# Why does an etch that favours arsenic over indium end up removing both in equal numbers?

I am modelling directional atomic layer etching of InAs. Each cycle has a chlorination step that modifies a thin surface layer, followed by a removal step with ions at normal incidence. Suppose that indium chloride is the less volatile product, so that an In atom in the modified layer is less likely to leave during a cycle than an As atom.

It seems to me that indium should then keep piling up. Yet a crystal that is etched deeper and deeper has to give up its two elements one for one. How do these statements fit together? I would like a derivation of the composition at which the surface settles, of the number of cycles this takes, and of the effect on the etch per cycle.

---

## Answer

Indium accumulates until its greater abundance in the surface layer makes up for its smaller chance of leaving. The distance from that state shrinks by the same factor in each cycle. I will derive this for a general compound of elements A and B, and then put in numbers for a model of your case.

### 1. Premises

All counts below are mean numbers per unit area. They refer to A and B atoms; chlorine is not counted.

1. **Bulk.** The surface is flat and laterally uniform. The crystal has a uniform atom density $\rho$ and a uniform A fraction $c$, with $0<c<1$.

2. **Altered layer.** At the start of each cycle the crystal is covered by an altered layer of $M$ atoms, described by a single A fraction. This fraction is $y_n$ after $n$ complete cycles, with $0\le y_0\le1$. Below the layer the crystal has the bulk composition.

3. **Removal.** During one cycle, modification and ion step taken together, an A atom of the layer leaves with probability $p_A$ and a B atom with probability $p_B$. Both probabilities are positive and independent of the composition and of the cycle number. No atom is removed from below the layer, and no removed atom returns.

4. **Refill.** After the removal, the lower boundary of the layer moves into the crystal until the layer again holds $M$ atoms. The atoms taken in have the bulk composition and are mixed with the remaining ones before the next removal. There is no other exchange between layer and bulk.

These four premises set the range of validity of what follows. Define

$$a=p_AM,\qquad b=p_BM,\qquad 0<a\le M,\quad 0<b\le M .$$

Thus $a$ is the number of atoms that a layer of pure A would lose in a cycle, and $b$ is the same for pure B. Your supposition about the chloride enters as $a<b$, with A standing for indium.

### 2. The balance over one cycle

The cycle that starts from $y_n$ finds $My_n$ atoms of A and $M(1-y_n)$ atoms of B in the layer. By premise 3 it removes $ay_n$ of the former and $b(1-y_n)$ of the latter, in total

$$R_n=ay_n+b(1-y_n). \tag{1}$$

By premise 4 the same number $R_n$ enters from the bulk, made up of $cR_n$ atoms of A and $(1-c)R_n$ atoms of B. The contents of the layer after the cycle are therefore

$$My_{n+1}=(M-a)\,y_n+cR_n, \tag{2}$$

$$M(1-y_{n+1})=(M-b)(1-y_n)+(1-c)R_n .$$

The two right-hand sides add up to $M$, so the second equation follows from the first. If $0\le y_n\le1$, neither is negative, because $a\le M$ and $b\le M$. By induction, $y_n$ stays between 0 and 1 for all $n$.

Insert (1) into (2) and subtract $My_n$:

$$M(y_{n+1}-y_n)=cb\,(1-y_n)-(1-c)\,a\,y_n. \tag{3}$$

The first term counts B atoms that are removed and replaced by A. The second counts A atoms that are removed and replaced by B. A replacement by the same element leaves the composition unchanged, which is why $b$ carries the weight $c$ and $a$ carries the weight $1-c$.

Collect the terms in $y_n$ by defining

$$K=(1-c)\,a+cb .$$

Then (3) becomes a linear recursion with constant coefficients:

$$y_{n+1}=\Big(1-\frac KM\Big)y_n+\frac{cb}{M}. \tag{4}$$

### 3. The steady composition and the approach to it

A composition $y_*$ that reproduces itself must make the right-hand side of (3) vanish, so $Ky_*=cb$. Since $K>0$, this equation has a single solution:

$$\boxed{\,y_*=\frac{cb}{(1-c)\,a+cb}\,}\qquad 1-y_*=\frac{(1-c)\,a}{K}. \tag{5}$$

Let $\delta_n=y_n-y_*$ be the deviation from it. Write (4) once for $y_n$ and once for $y_*$, and subtract. The constant term cancels and leaves $\delta_{n+1}=\lambda\delta_n$, so that

$$\boxed{\,y_n=y_*+(y_0-y_*)\,\lambda^n,\qquad \lambda=1-\frac{(1-c)\,a+cb}{M}\,} \tag{6}$$

with the convention $\lambda^0=1$.

The number $K$ is a weighted mean of $a$ and $b$, so $0<K\le M$ and hence $0\le\lambda<1$. The deviation therefore tends to zero from any starting composition, and it does so without changing sign. The value $\lambda=0$ requires $a=b=M$, in which case the whole layer is removed and replaced in each cycle.

For $0<\lambda<1$, the deviation has fallen to a fraction $\varepsilon<1$ of its initial size once $\lambda^n\le\varepsilon$. Taking logarithms and dividing by the negative number $\ln\lambda$ gives

$$n\ge\frac{\ln\varepsilon}{\ln\lambda}. \tag{7}$$

To see which element accumulates, subtract $c$ from (5). Since $b-K=(1-c)(b-a)$,

$$y_*-c=\frac{c\,(b-K)}{K}=\frac{c(1-c)(b-a)}{K}. \tag{8}$$

The layer becomes rich in the element with the smaller removal probability.

In terms of the probabilities, (5) and (6) read

$$y_*=\frac{c\,p_B}{(1-c)\,p_A+c\,p_B},\qquad \lambda=1-(1-c)\,p_A-c\,p_B .$$

At a given $c$, the ratio $p_B/p_A$ thus fixes the final composition, while the size of the probabilities fixes how fast it is reached. Halving both leaves $y_*$ unchanged and halves $1-\lambda$.

### 4. The removal becomes stoichiometric

The A fraction of the material removed in the cycle that starts from $y_n$ is

$$x_n=\frac{ay_n}{R_n}.$$

Stoichiometric removal means $x_n=c$. The number of A atoms removed in excess of the stoichiometric share is, by (1),

$$ay_n-cR_n=(1-c)\,ay_n-cb\,(1-y_n)=Ky_n-cb=K\delta_n. \tag{9}$$

This imbalance is proportional to the deviation of the layer, so it too is multiplied by $\lambda$ in each cycle. Dividing (9) by $R_n$ and using (6) gives

$$x_n-c=\frac{K\delta_0\,\lambda^n}{R_n}. \tag{10}$$

By (1), $R_n$ is a weighted mean of $a$ and $b$, so it is at least $\min(a,b)$. Consequently

$$|x_n-c|\le\frac{K\,|\delta_0|}{\min(a,b)}\,\lambda^n\longrightarrow0 .$$

This reconciles your two statements. The **layer** tends to the composition $y_*$, which differs from $c$ whenever $a\ne b$. The **removed material** tends to the bulk composition $c$ for any pair of positive removal probabilities.

The accumulation is bounded as well. Equation (2) can be rearranged to $ay_n-cR_n=M(y_n-y_{n+1})$, and the sum of this over $N$ cycles telescopes:

$$\sum_{n=0}^{N-1}(ay_n-cR_n)=-M\,(y_N-y_0). \tag{11}$$

The A atoms missing from the products are those stored in the layer, and their number tends to the finite value $M(y_*-y_0)$.

Let $S_N=\sum_{n=0}^{N-1}R_n$ be the total number of atoms removed, and let $X_N$ be the A fraction of all these atoms pooled together. Dividing (11) by $S_N$ gives

$$X_N=c-\frac{M\,(y_N-y_0)}{S_N}. \tag{12}$$

The total $S_N$ lies between $N\min(a,b)$ and $N\max(a,b)$. For $y_0\ne y_*$, the pooled composition therefore approaches $c$ as $1/N$, whereas the composition removed in a single cycle approaches it geometrically.

### 5. Etch per cycle and total depth

Put (5) into (1) to obtain the steady removal per cycle:

$$R_*=\frac{a\,cb+b\,(1-c)\,a}{K}=\frac{ab}{K},\qquad\text{or}\qquad \frac1{R_*}=\frac ca+\frac{1-c}{b}. \tag{13}$$

This is the harmonic mean of $a$ and $b$, weighted with the bulk fractions. It implies $R_*<a/c$, so making B easier to remove cannot raise the steady rate above a ceiling set by A.

Equation (1) is linear in $y_n$ with slope $a-b$, so before the steady state is reached

$$R_n=R_*+(a-b)\,\delta_0\,\lambda^n .$$

From here on, let the etch start from a surface of bulk composition, $y_0=c$. Equation (8) then gives $\delta_0=-c(1-c)(b-a)/K$, and

$$R_n=R_*+\frac{c(1-c)(b-a)^2}{K}\,\lambda^n. \tag{14}$$

For $a\ne b$ the second term is positive, whichever element is the slower one. The etch per cycle thus falls from its first value to $R_*$, although the process conditions are the same in each cycle.

Sum (14) with the geometric series

$$\sum_{n=0}^{N-1}\lambda^n=\frac{1-\lambda^N}{1-\lambda}=\frac MK\,(1-\lambda^N).$$

The result is

$$S_N=NR_*+S_{\rm off}\,(1-\lambda^N),\qquad S_{\rm off}=\frac{M\,c(1-c)(b-a)^2}{K^2}. \tag{15}$$

Define the etch depth $D_N$ as the distance that the lower boundary of the layer has moved. By premises 1 and 4 this boundary has passed $S_N$ atoms at density $\rho$, so $D_N=S_N/\rho$. A plot of depth against cycle number approaches a straight line with slope $R_*/\rho$ and intercept $S_{\rm off}/\rho$.

The limit of a product that does not leave at all is $a\to0$ at fixed $b$. Then $K\to cb$, and (5), (13) and (15) give

$$y_*\to1,\qquad R_*\to0,\qquad S_{\rm off}\to M\,\frac{1-c}{c}.$$

In that limit the layer tends to pure A, and the total removal stays below or at $M(1-c)/c$ atoms per area however many cycles are run.

### 6. Numerical illustration for a model of InAs

Take A = In and B = As, so that $c=1/2$, and start from $y_0=1/2$. The following four values are assumed parameters, and the results belong to this model rather than to a measured InAs process:

- atom density $\rho$ = 36 nm$^{-3}$;
- layer content $M$ = 18 nm$^{-2}$, equivalent to 0.50 nm of bulk crystal;
- removal probability of indium $p_A$ = 0.15, representing the low-volatility chloride;
- removal probability of arsenic $p_B$ = 0.6.

These give $a$ = 2.70 nm$^{-2}$, $b$ = 10.8 nm$^{-2}$ and $K$ = 6.75 nm$^{-2}$. By (5) and (6), the steady indium fraction of the layer is $y_*$ = 0.800, and the deviation from it is multiplied by $\lambda$ = 0.625 in each cycle.

The table follows from (6), (10), (14) and (15). The columns $x_n$ and $R_n/\rho$ refer to the next cycle, the one that starts from $y_n$.

| Cycles completed, $n$ | In fraction of layer, $y_n$ | In fraction removed, $x_n$ | Etch per cycle, $R_n/\rho$ (nm) | Depth so far, $D_n$ (nm) |
|---|---|---|---|---|
| 0 | 0.500 | 0.200 | 0.1875 | 0 |
| 1 | 0.613 | 0.283 | 0.1622 | 0.1875 |
| 2 | 0.683 | 0.350 | 0.1464 | 0.3497 |
| 3 | 0.727 | 0.399 | 0.1365 | 0.4961 |
| 5 | 0.771 | 0.458 | 0.1264 | 0.7628 |
| 10 | 0.797 | 0.496 | 0.1206 | 1.3784 |

By (7), it takes 10 cycles to bring the deviation below a fraction $\varepsilon$ = 0.01 of its initial size. By (12), the pooled products of the first 10 cycles have an indium fraction of 0.392, which is further from 1/2 than the single-cycle value in the last row.

The indium fraction $x_n$ removed in a cycle climbs from 0.200 to the bulk value 1/2 just as the fraction $y_n$ in the layer levels off at $y_*$ = 0.800. The figure shows both against $n$ for $p_A$ = 0.15, $p_B$ = 0.6 and $y_0=c=1/2$, with smooth curves drawn through the values at whole cycles. The third curve, $X_{n+1}$, pools all products up to and including the cycle that starts from $y_n$, and it approaches 1/2 much more slowly because these products still lack the indium stored in the layer.

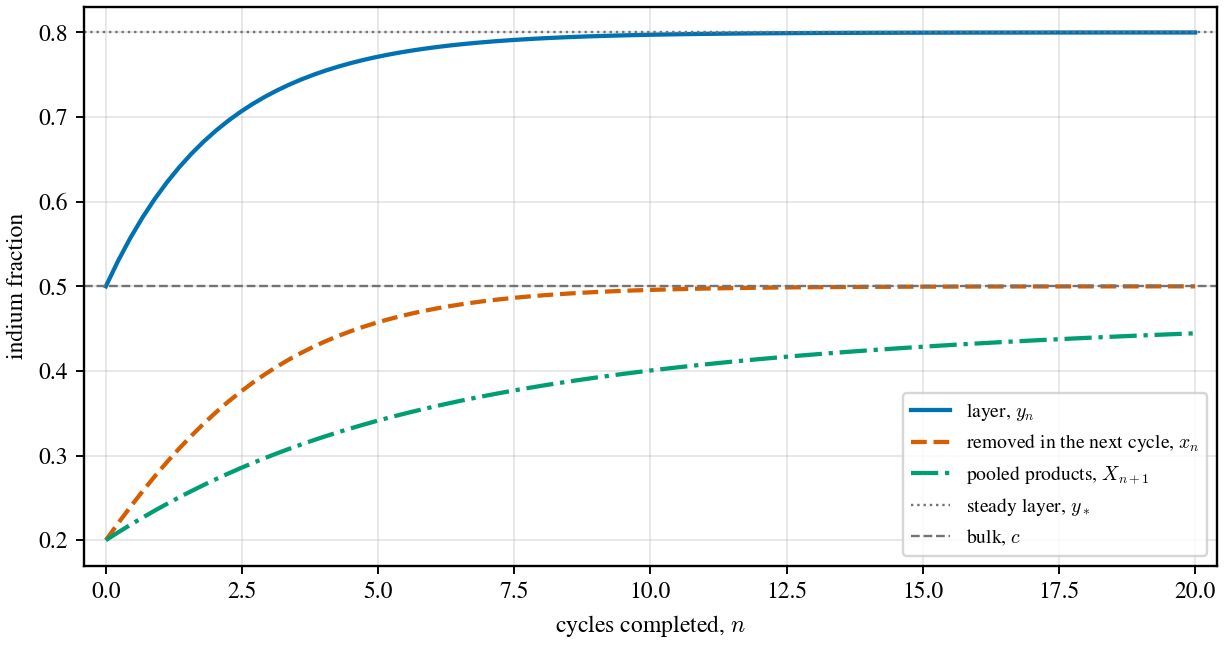

The depth approaches a line with a slope of 0.120 nm per cycle and an intercept of 0.180 nm. In the steady state the layer holds 5.40 more indium atoms per nm² than it did at the start. Each cycle then removes $ay_*$ = 2.16 indium atoms and $b(1-y_*)$ = 2.16 arsenic atoms per nm², the one-for-one ratio of the crystal.